# Electrode screening limit on capacitance density

**Problem.** A planar capacitor of area $A$ has an insulating film of thickness $t$ and permittivity $\varepsilon$ between two metal electrodes. The charge on each electrode is spread over a finite depth. Find the capacitance density $C/A$, and show that it stays below a bound set by the electrodes, however thin or polarizable the film is. Evaluate the result for a model memory capacitor.

## Conventions and premises

The film occupies $0<x<t$, electrode 1 lies at $x<0$ and electrode 2 at $x>t$. All permittivities are absolute, in SI units; relative ones are written $\kappa=\varepsilon/\varepsilon_0$. The elementary charge is $q>0$. The symbols $\varphi$, $E$, $\rho$, $\delta n$, $\delta\mu$ and $\sigma$ denote changes from the state of zero applied voltage, so a contact potential already present in that state drops out of them.

1. All quantities depend on $x$ alone. Fringing fields are left out.
2. The film responds linearly, with the same $\varepsilon$ from face to face. The voltage changes neither the free charge in the film nor any sheet charge or dipole layer at its faces.
3. In electrode $j$ the permittivity $\varepsilon_j$ describes the response of everything except the mobile electrons. The mobile electrons respond locally and linearly: a change $\delta\mu$ of their chemical potential, measured from the local electrostatic energy, changes their density by
$$\delta n=g_j\,\delta\mu ,\qquad |\delta\mu|\le\Delta ,$$
with a uniform $g_j>0$ and a linear range $\Delta$.
4. The voltage varies slowly enough for each electrode to stay in internal equilibrium at fixed temperature. No current crosses the film.
5. The electrodes are semi-infinite and neutral far from the film. Part (e) replaces this premise by a finite thickness.

## (a) The screening equation in an electrode

**Equilibrium.** The electrochemical potential of the electrons is uniform in each electrode. Its change is therefore a constant $\eta_j$:
$$\delta\mu(x)-q\varphi(x)=\eta_j .$$
Define the electrode potential $\varphi_j=-\eta_j/q$. Then
$$\delta\mu(x)=q\,[\varphi(x)-\varphi_j].$$
A voltmeter compares electrochemical potentials, so the applied voltage is
$$V=-\frac{\eta_1-\eta_2}{q}=\varphi_1-\varphi_2 .$$

**Charge.** Electrons carry charge $-q$. Premise 3 gives
$$\rho=-q\,\delta n=-q^2g_j\,(\varphi-\varphi_j).$$

**Poisson's equation.** With $E=-\varphi'$ and $(\varepsilon_jE)'=\rho$,
$$\varepsilon_j\varphi''=q^2g_j(\varphi-\varphi_j).$$
This can be written as
$$\varphi''=\frac{\varphi-\varphi_j}{\ell_j^2},\qquad \ell_j=\sqrt{\frac{\varepsilon_j}{q^2g_j}} .$$
The length $\ell_j$ is the linear screening length of electrode $j$.

## (b) The potential drop in each electrode

Let $\sigma$ be the mobile charge per area on electrode 1.

**Electrode 1.** The general solution for $x<0$ is
$$\varphi-\varphi_1=B\,e^{x/\ell_1}+B'e^{-x/\ell_1}.$$
Neutrality far from the film means $\varphi\to\varphi_1$ as $x\to-\infty$. The second term grows without bound there, so $B'=0$. The field vanishes at $x\to-\infty$, and integrating $(\varepsilon_1E)'=\rho$ up to the film gives
$$\varepsilon_1E(0^-)=\sigma .$$
Since $E(0^-)=-B/\ell_1$, it follows that $B=-\sigma\ell_1/\varepsilon_1$. Hence
$$\varphi_1-\varphi(0)=\frac{\sigma\ell_1}{\varepsilon_1}.$$
The charge density that belongs to this solution is
$$\rho(x)=-\frac{\varepsilon_1}{\ell_1^2}\,(\varphi-\varphi_1)=\frac{\sigma}{\ell_1}\,e^{x/\ell_1},$$
and its integral over $x<0$ is $\sigma$, as it must be.

**Film.** The mobile charge has a finite volume density, and by premise 2 no charge sheet is added at the face. Therefore $\varepsilon E$ is continuous at $x=0$. With no added free charge in the film it is also constant inside, so $E=\sigma/\varepsilon$ and
$$\varphi(0)-\varphi(t)=\frac{\sigma t}{\varepsilon}.$$

**Electrode 2.** The solution that tends to $\varphi_2$ as $x\to\infty$ is
$$\varphi-\varphi_2=G\,e^{-(x-t)/\ell_2}.$$
Continuity at $x=t$ requires $\varepsilon_2E(t^+)=\sigma$. Since $E(t^+)=G/\ell_2$, one finds $G=\sigma\ell_2/\varepsilon_2$, and
$$\varphi(t)-\varphi_2=\frac{\sigma\ell_2}{\varepsilon_2}.$$
The charge density is $-(\sigma/\ell_2)\,e^{-(x-t)/\ell_2}$. Its integral is $-\sigma$, so the capacitor as a whole is neutral.

## (c) The capacitance density

By premise 2 the change of potential is continuous at both faces. The three drops therefore add up to the applied voltage:
$$V=\sigma\left(\frac{\ell_1}{\varepsilon_1}+\frac{t}{\varepsilon}+\frac{\ell_2}{\varepsilon_2}\right).$$
With $C=\sigma A/V$ this gives
$$\boxed{\;\frac{A}{C}=\frac{t}{\varepsilon}+\frac{\ell_1}{\varepsilon_1}+\frac{\ell_2}{\varepsilon_2}\;}$$

Each electrode enters as a capacitor in series with the film, with capacitance density $\varepsilon_j/\ell_j$. Inserting $\ell_j$ from part (a) expresses this density through the electronic response:
$$\frac{\varepsilon_j}{\ell_j}=q\sqrt{\varepsilon_jg_j}.$$

**Linear range.** In electrode $j$ the magnitude of $\delta\mu$ is largest at the film, where it equals $q|\sigma|\ell_j/\varepsilon_j$. Premise 3 is met in both electrodes if
$$q|V|\,\frac{\ell_j/\varepsilon_j}{A/C}\le\Delta\qquad(j=1,2).$$

## (d) Check by energy

The result of part (c) can be checked without adding potential drops. Charging from zero voltage at fixed temperature stores the free energy per area
$$\int_0^\sigma V\,d\sigma'=\frac{\sigma^2}{2}\,\frac{A}{C}.$$
This must equal the second-order free energy held in the fields and in the compressed or diluted electron gas. The first-order part vanishes, because the state of zero voltage is an equilibrium state for the transfer of electrons between the electrodes.

In electrode 1 the field is $E=(\sigma/\varepsilon_1)e^{x/\ell_1}$, and the field energy per area is
$$\int_{-\infty}^{0}\frac{\varepsilon_1E^2}{2}\,dx=\frac{\sigma^2}{2\varepsilon_1}\int_{-\infty}^{0}e^{2x/\ell_1}dx=\frac{\sigma^2\ell_1}{4\varepsilon_1}.$$

Changing the electron density by $\delta n$ costs the second-order free energy density $\int\delta\mu\,d(\delta n)=\delta n^2/(2g_1)$. With $\delta n=-\rho/q$ and $1/(q^2g_1)=\ell_1^2/\varepsilon_1$,
$$\int_{-\infty}^{0}\frac{\delta n^2}{2g_1}\,dx=\frac{\ell_1^2}{2\varepsilon_1}\int_{-\infty}^{0}\rho^2dx=\frac{\sigma^2\ell_1}{4\varepsilon_1}.$$

The two parts are equal, and their sum is $\sigma^2\ell_1/(2\varepsilon_1)$. Electrode 2 contributes $\sigma^2\ell_2/(2\varepsilon_2)$ by the same integrals, and the film contributes $\sigma^2t/(2\varepsilon)$. The total is
$$\frac{\sigma^2}{2}\left(\frac{t}{\varepsilon}+\frac{\ell_1}{\varepsilon_1}+\frac{\ell_2}{\varepsilon_2}\right),$$
which agrees with part (c). The field energy in the electrodes alone would give half of each electrode term; the other half is the energy of the electron gas.

## (e) Electrodes of finite thickness

Let electrode 1 occupy $-d_1<x<0$, with no field at its outer face. The screening equation of part (a) still holds. The solution with $\varphi'(-d_1)=0$ and $\varepsilon_1E(0^-)=\sigma$ is
$$\varphi-\varphi_1=-\frac{\sigma\ell_1}{\varepsilon_1}\,\frac{\cosh[(x+d_1)/\ell_1]}{\sinh(d_1/\ell_1)} .$$
Its value at $x=0$ gives
$$\varphi_1-\varphi(0)=\frac{\sigma\ell_1}{\varepsilon_1}\coth\frac{d_1}{\ell_1}.$$
The voltage is still $\varphi_1-\varphi_2$, because $\varphi_1$ was defined through the electrochemical potential, which is uniform in the electrode. With the same treatment of electrode 2,
$$\frac{A}{C}=\frac{t}{\varepsilon}+\frac{\ell_1}{\varepsilon_1}\coth\frac{d_1}{\ell_1}+\frac{\ell_2}{\varepsilon_2}\coth\frac{d_2}{\ell_2}.$$
For positive arguments $\cosh>\sinh$, so both factors $\coth$ exceed 1. A finite electrode thickness therefore lowers the capacitance. As $d_j/\ell_j\to\infty$ the factors tend to 1, and the result of part (c) returns.

## (f) The upper bound

Return to semi-infinite electrodes and collect their terms in
$$r=\frac{\ell_1}{\varepsilon_1}+\frac{\ell_2}{\varepsilon_2},\qquad \frac{C}{A}=\frac{1}{t/\varepsilon+r}.$$
For every film with $t/\varepsilon>0$ the denominator is larger than $r$. Hence
$$\boxed{\;\frac{C}{A}<c_{\max}=\frac{1}{\ell_1/\varepsilon_1+\ell_2/\varepsilon_2}\;}$$
The distance from the bound is
$$c_{\max}-\frac{C}{A}=c_{\max}\,\frac{t/\varepsilon}{t/\varepsilon+r}.$$
It tends to zero as $t/\varepsilon\to0$. This happens for $t\to0$ at fixed $\varepsilon$ and equally for $\varepsilon\to\infty$ at fixed $t$, with the electrode parameters held fixed. So $c_{\max}$ is the least upper bound, and no film with $t/\varepsilon>0$ reaches it. By part (e) the bound also holds for electrodes of finite thickness.

**Crossover thickness.** The film term equals the sum of the electrode terms at
$$t^*=\varepsilon r .$$
At this thickness $C/A=c_{\max}/2$. A more polarizable film has a larger $t^*$, so the electrodes begin to dominate at a larger thickness.

**Gain from thinning.** The film takes the fraction
$$w=\frac{t/\varepsilon}{t/\varepsilon+r}=\frac{t}{t+t^*}$$
of the applied voltage. Differentiating $\ln(C/A)=-\ln(t/\varepsilon+r)$ gives
$$-\frac{\partial\ln(C/A)}{\partial\ln t}=w .$$
A small relative reduction of thickness thus raises the capacitance by $w$ times that relative amount. The result depends on $t$ and $\varepsilon$ through $t/\varepsilon$ alone, so a small relative increase of $\varepsilon$ has the same effect.

**Apparent permittivity.** If the electrode terms are ignored and the film is assigned the relative permittivity $\kappa_{\rm app}=tC/(\varepsilon_0A)$, the value obtained is
$$\kappa_{\rm app}=\frac{\kappa}{1+t^*/t}.$$
It falls with decreasing thickness although $\kappa$ is constant. A plot of $A/C$ against $t$ separates the two contributions: by part (c) it is a straight line of slope $1/\varepsilon$ and intercept $r$.

**Choice of electrode.** For identical electrodes with $\varepsilon_1=\varepsilon_2=\varepsilon_{\rm e}$, $\ell_1=\ell_2=\ell$ and $g_1=g_2=g$,
$$c_{\max}=\frac{\varepsilon_{\rm e}}{2\ell}=\frac{q}{2}\sqrt{\varepsilon_{\rm e}g}.$$
At fixed $\varepsilon_{\rm e}$, a fourfold $g$ doubles the bound. At fixed $g$, a fourfold $\varepsilon_{\rm e}$ also doubles it, since $\ell$ then doubles as well.

## (g) Numerical illustration

Take a model memory capacitor that represents a ZrO₂ film between two ruthenium electrodes. The film thickness is given as 5 nm and the applied voltage as 0.5 V. The remaining parameters are assumed: a relative film permittivity of 40, a relative electrode permittivity of 2, a screening length of 0.05 nm in both electrodes, and a linear range $\Delta$ of 200 meV. The results are those of the model.

Multiplying the result of part (c) by $\varepsilon_0$ turns each term into a length:
$$\frac{\varepsilon_0A}{C}=\frac{t}{\kappa}+\frac{2\ell}{\kappa_{\rm e}} .$$

| Term | Length in nm |
|---|---|
| film, $t/\kappa$ | 0.125 |
| both electrodes, $2\ell/\kappa_{\rm e}$ | 0.0500 |
| sum, $\varepsilon_0A/C$ | 0.175 |

Dividing $\varepsilon_0$ by these lengths gives three capacitance densities:

| Quantity | Value in µF/cm² |
|---|---|
| film alone, $\varepsilon/t$ | 7.08 |
| electrodes alone, $c_{\max}$ | 17.7 |
| complete capacitor, $C/A$ | 5.06 |

**Linear range.** The largest change of chemical potential in either electrode is 71.4 meV. It lies below $\Delta$, so the condition of part (c) is met.

**Consequences for the model.** The film takes the fraction 0.714 of the applied voltage. The crossover thickness is 2 nm, and the apparent relative permittivity is 28.6 instead of 40. Halving the film thickness multiplies the capacitance density by 1.56, where the film alone would give a factor of 2. Within the linear range of part (c), no further thinning, and no increase of the film permittivity, takes this model capacitor beyond

$$c_{\max}=\frac{\varepsilon_0\kappa_{\rm e}}{2\ell},$$

which is 17.7 µF/cm².

As the film is thinned, the capacitance density departs from the film-alone line and levels off below $c_{\max}$; the line and the bound cross at $t^*$, where $C/A$ is half the bound. The plot shows $C/A$ against $t$ at fixed $\kappa=$ 40, $\kappa_{\rm e}=$ 2 and $\ell=$ 0.05 nm, for voltages small enough to stay within the linear range at each thickness.

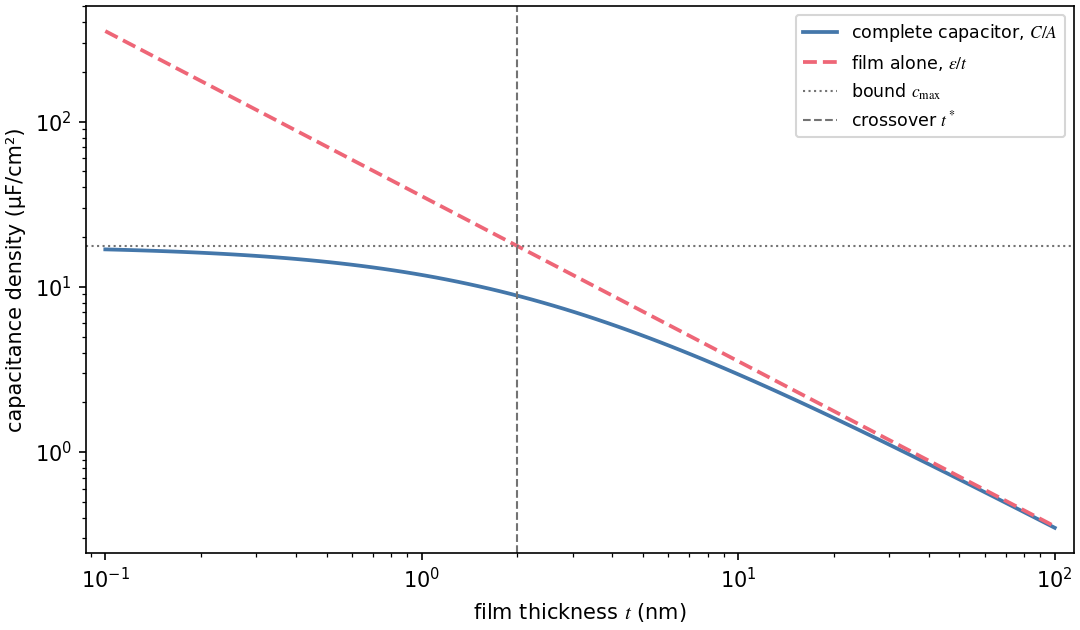

